Dear colleague,

The parasitic capacitance of a gate enters the cutoff frequency of a velocity-saturated transistor as a length added to the channel. I derive this for you in seven problems, the last of which treats a model of a 90~nm bulk n-channel device with nitride spacers.

The channel has width $W$ and runs from the source at $x=0$ to the drain at $x=L$. Thus $L$ is the length of the gate above the channel, and any overlap of the gate with source and drain counts as parasitic. The oxide capacitance per unit area is $C_{ox}$. The results hold under five premises.

\begin{enumerate}
\item Every channel electron moves toward the drain with the same constant velocity $v$. This is what I mean by full velocity saturation.
\item The magnitude $\sigma$ of the electron charge per unit area is $C_{ox}(V_G-V_T)$ at the source end, where the gate voltage $V_G$ exceeds a constant threshold $V_T$.
\item The channel electrons induce an equal and opposite charge on the gate. The depletion charge of the body is fixed.
\item Source and body are grounded, and the drain is held at a constant voltage, so it is a short circuit for signals. There is no series resistance and no gate leakage.
\item Constant parasitic capacitances $C_s$ and $C_d$ per unit width join the gate to the source and to the drain. Their sum is $C_p=C_s+C_d>0$.
\end{enumerate}

Gate and drain currents count as positive into their terminals. Small signals vary as $e^{j\omega t}$, with $j^2=-1$ and $\omega=2\pi f$.

\subsection*{Problem 1. The steady channel}

Find the transconductance $g_m$, the capacitance $C_i$ between gate and channel, and their ratio.

\textbf{Solution.} In the steady state the current $Wv\sigma$ is the same at every $x$. Since $v$ is constant, $\sigma$ keeps its source value along the whole channel. The drain current and the induced gate charge are
\begin{equation}
I_D=WvC_{ox}(V_G-V_T),\qquad Q=WLC_{ox}(V_G-V_T).
\end{equation}
Differentiating with respect to $V_G$ gives
\begin{equation}
g_m=WC_{ox}v,\qquad C_i=WLC_{ox},\qquad \frac{C_i}{g_m}=\frac{L}{v}\equiv\tau .
\label{eq:steady}
\end{equation}
The ratio is the transit time $\tau$ of an electron. Shortening the channel lowers $C_i$ and leaves $g_m$ unchanged.

\subsection*{Problem 2. The signal currents}

Add a small voltage $u\,e^{j\omega t}$ to the gate. Find the amplitudes $i_g$ and $i_d$ of the gate and drain currents, including the parasitic capacitances.

\textbf{Solution.} Charge conservation in the channel reads
\begin{equation}
\frac{\partial\sigma}{\partial t}+v\,\frac{\partial\sigma}{\partial x}=0 .
\end{equation}
The solution that meets the second premise at the source has the signal amplitude $C_{ox}u\,e^{-j\omega x/v}$. By the third premise the gate charge follows the integral of this wave over the channel, and its time derivative is the current
\begin{equation}
j\omega WC_{ox}u\int_0^L e^{-j\omega x/v}\,dx=g_m u\left(1-e^{-j\omega\tau}\right).
\end{equation}
The electrons arriving at $x=L$ carry the drain current $g_m u\,e^{-j\omega\tau}$. These two currents add up to $g_m u$, the current of the electrons injected at the source, as Kirchhoff's current law requires.

Source and drain are both signal grounds, so each parasitic capacitance has the voltage $u$ across it. Together they draw $j\omega WC_p u$ from the gate. The part $j\omega WC_d u$ leaves through the drain terminal and enters the drain current with a minus sign. Hence
\begin{equation}
i_g=\left[g_m\left(1-e^{-j\omega\tau}\right)+j\omega WC_p\right]u ,
\label{eq:ig}
\end{equation}
\begin{equation}
i_d=\left[g_m e^{-j\omega\tau}-j\omega WC_d\right]u .
\label{eq:id}
\end{equation}

\subsection*{Problem 3. The added length}

The short-circuit current gain is $h_{21}=i_d/i_g$. I define the cutoff frequency as the point where the low-frequency $1/f$ asymptote of $|h_{21}|$ reaches one:
\begin{equation}
f_T=\lim_{f\to0}f\,|h_{21}| .
\label{eq:def}
\end{equation}
Find $f_T$.

\textbf{Solution.} Divide (\ref{eq:ig}) and (\ref{eq:id}) by $g_m u$ and introduce
\begin{equation}
\theta=\frac{\omega L}{v},\qquad a=\frac{\omega C_p}{vC_{ox}},\qquad b=\frac{\omega C_d}{vC_{ox}} .
\end{equation}
The drain current becomes $\cos\theta-j(\sin\theta+b)$ and the gate current becomes $1-\cos\theta+j(\sin\theta+a)$. The width has cancelled, and
\begin{equation}
|h_{21}|^2=\frac{1+2b\sin\theta+b^2}{2(1-\cos\theta)+2a\sin\theta+a^2}.
\label{eq:gain}
\end{equation}
All three of $\theta$, $a$ and $b$ are proportional to $\omega$. As $\omega\to0$ the numerator tends to one, while the leading term of the denominator is $\theta^2+2a\theta+a^2=(\theta+a)^2$. The asymptote is therefore $|h_{21}|=1/(\theta+a)$, and (\ref{eq:def}) gives
\begin{equation}
f_T=\frac{g_m}{2\pi(C_i+WC_p)}=\frac{v}{2\pi(L+L_p)},\qquad L_p=\frac{C_p}{C_{ox}} .
\label{eq:ft}
\end{equation}
A capacitance per width divided by a capacitance per area is a length: $L_p$ is the length of gate whose oxide capacitance equals the parasitic capacitance. By (\ref{eq:steady}), extra channel length adds gate capacitance without changing $g_m$. The parasitic capacitance does the same, which is why $L$ and $L_p$ appear as a sum. The division of $C_p$ between source and drain drops out of $f_T$.

\subsection*{Problem 4. The ceiling}

Shrink $L$ while $v$, $C_{ox}$ and $C_p$ stay fixed. How high can $f_T$ rise, and what length doubles it?

\textbf{Solution.} Equation (\ref{eq:ft}) can be written as
\begin{equation}
f_T=f_\infty\,\frac{L_p}{L+L_p},\qquad f_\infty=\frac{v}{2\pi L_p}=\frac{vC_{ox}}{2\pi C_p}.
\label{eq:ceiling}
\end{equation}
The fraction is below one for every $L>0$ and rises steadily toward one as $L\to0$. Shrinking $L$ alone therefore cannot raise $f_T$ above $f_\infty$, and at $L=L_p$ you have half of this ceiling. The return on a small relative change of length is
\begin{equation}
-\frac{\partial\ln f_T}{\partial\ln L}=\frac{L}{L+L_p},
\label{eq:slope}
\end{equation}
which falls to zero with $L$. To double $f_T$ you need a length $L'$ with $L'+L_p=(L+L_p)/2$, that is,
\begin{equation}
L'=\frac{L-L_p}{2}.
\label{eq:double}
\end{equation}
A positive solution exists if and only if $L>L_p$.

\subsection*{Problem 5. Reading the added length from your data}

Suppose you have $f_T$ for two lengths $L_1<L_2$, with the same $v$, $C_{ox}$ and $C_p$. Find $v$ and $L_p$.

\textbf{Solution.} Form the delay $T=1/(2\pi f_T)$. By (\ref{eq:ft}) it equals $(L+L_p)/v$, a straight line in $L$ with slope $1/v$ that extrapolates to zero at $L=-L_p$. For the two devices, $T_2-T_1=(L_2-L_1)/v$ and $L_2T_1-L_1T_2=L_p(L_2-L_1)/v$. Consequently
\begin{equation}
v=\frac{L_2-L_1}{T_2-T_1},\qquad L_p=\frac{L_2T_1-L_1T_2}{T_2-T_1}.
\end{equation}
If you instead took $2\pi f_TL$ from a single device as the velocity, you would obtain $vL/(L+L_p)$, which is smaller than $v$.

\subsection*{Problem 6. Overlap and spacer}

Find $L_p$ for the following model of two identical gate edges. The oxide has thickness $t_{ox}$ and relative permittivity $\kappa_{ox}$, so $C_{ox}=\kappa_{ox}\varepsilon_0/t_{ox}$, with $\varepsilon_0$ the vacuum permittivity. At each edge the gate overlaps a conducting source or drain region by $L_{ov}$, forming a parallel-plate capacitor. The vertical gate sidewall extends from height $t_{ox}$ to height $H$ above the silicon.

Measure the radius $r$ from the line where the plane of the sidewall meets the silicon. The spacer, of relative permittivity $\kappa_s$, has a quarter-circle profile of radius $s$, with $t_{ox}<s<H$. Outside it lies a dielectric of relative permittivity $\kappa_d$. The model takes the fringe field to be that of a right-angled conducting wedge for $t_{ox}<r<H$, and it lets the overlaps and these fringe fields make up all of $C_p$.

\textbf{Solution.} Let the angle $\varphi$ run from zero on the silicon to $\pi/2$ on the sidewall, and let $V$ be the voltage between them. The potential $V\varphi/(\pi/2)$ satisfies Laplace's equation and takes the right values on both conductors. Its field has magnitude $V/(\pi r/2)$ and points along circular arcs. At $r=s$ the field is tangential and continuous and has no normal component, so the conditions at the dielectric interface are met as well.

The charge per unit area on the sidewall is the local permittivity times this field. Integrating over the height and dividing by $V$ gives the fringe capacitance per unit width of one edge:
\begin{equation}
C_f=\frac{2\varepsilon_0}{\pi}\left[\kappa_s\int_{t_{ox}}^{s}\frac{dr}{r}+\kappa_d\int_s^H\frac{dr}{r}\right]
=\frac{2\varepsilon_0}{\pi}\left[\kappa_s\ln\frac{s}{t_{ox}}+\kappa_d\ln\frac{H}{s}\right].
\label{eq:fringe}
\end{equation}
The two edges give $C_p=2(C_{ox}L_{ov}+C_f)$, and therefore
\begin{equation}
L_p=2L_{ov}+\frac{4t_{ox}}{\pi\kappa_{ox}}\left[\kappa_s\ln\frac{s}{t_{ox}}+\kappa_d\ln\frac{H}{s}\right].
\label{eq:lp}
\end{equation}
Each overlap adds its own geometric length, while the spacer adds a length proportional to $\kappa_s/\kappa_{ox}$. None of the terms contains $L$, so shrinking the channel between unchanged edges keeps $C_p$ fixed, as Problem 4 requires.

\subsection*{Problem 7. The 90 nm device with nitride spacers}

Take $L$ = 90~nm. The remaining parameters are assumed, so the results belong to the model: $v$ = 100~nm/ps, $t_{ox}$ = 2~nm, $\kappa_{ox}$ = 4, $L_{ov}$ = 10~nm, $H$ = 100~nm, $s$ = 40~nm, $\kappa_s$ = 7 for the nitride spacer and $\kappa_d$ = 4 outside it. Find $L_p$, $f_T$ and the ceiling. Check what a gain reading at 10~GHz would give, and compare halving $L$ with lowering $\kappa_s$ to $\kappa_d$.

\textbf{Solution.} The oxide capacitance is 17.7~fF/$\mu$m$^2$. Each edge has an overlap capacitance of 0.177~fF/$\mu$m and, by (\ref{eq:fringe}), a fringe capacitance of 0.139~fF/$\mu$m. Thus $C_p$ = 0.632~fF/$\mu$m and $L_p$ = 35.7~nm. In (\ref{eq:lp}) the overlaps supply 20.0~nm, the nitride 13.3~nm and the outer dielectric 2.3~nm.

The transit time alone would give $v/(2\pi L)$ = 177~GHz. With the added length the device responds as a channel of 126~nm, and (\ref{eq:ft}) gives $f_T$ = 127~GHz. At 10~GHz the full expression (\ref{eq:gain}), with $C_d=C_p/2$, gives $|h_{21}|$ = 12.7. Multiplying this gain by the frequency overestimates $f_T$ by 0.087\,\%.

Equations (\ref{eq:ft}), (\ref{eq:ceiling}) and (\ref{eq:lp}) give the comparison:

\begin{center}
\begin{tabular}{lcccc}
 & $L$ (nm) & $L_p$ (nm) & $f_T$ (GHz) & $f_\infty$ (GHz)\\
\hline
Nitride spacers & 90 & 35.7 & 127 & 446\\
Length halved & 45 & 35.7 & 197 & 446\\
$\kappa_s$ lowered to $\kappa_d$ & 90 & 30.0 & 133 & 531
\end{tabular}
\end{center}

Halving $L$ multiplies $f_T$ by 1.56 and leaves the ceiling where it was. Lowering the spacer permittivity gains less at the present length, a factor of 1.05, but raises the ceiling by a factor of 1.19.

With the nitride spacers in place, the logarithmic return (\ref{eq:slope}) is 0.716, and by (\ref{eq:double}) you would have to shorten the channel from 90~nm to 27.2~nm to double $f_T$. No reduction of $L$ alone takes this model device above $vC_{ox}/(2\pi C_p)$ = 446~GHz, which is 3.52 times its cutoff frequency at 90~nm.

The cutoff frequency follows the transit-time line $v/(2\pi L)$ in long channels and bends away toward its ceiling in short ones, as you see in the plot of (\ref{eq:ft}) against $L$ with $v$ = 100~nm/ps and the oxide and gate edges held fixed. That line crosses the ceiling for nitride spacers at $L=L_p$ = 35.7~nm, where the device reaches only half of $f_\infty$. Lowering $\kappa_s$ to $\kappa_d$ hardly moves the curve at large $L$, but lifts its limit from 446 to 531~GHz.

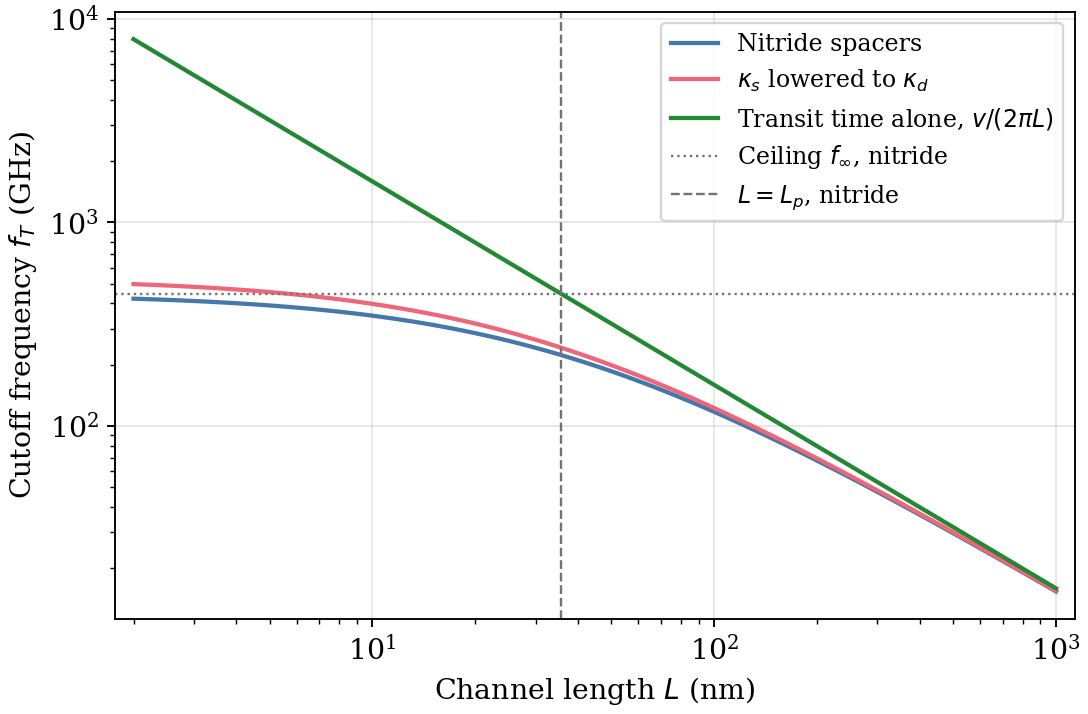

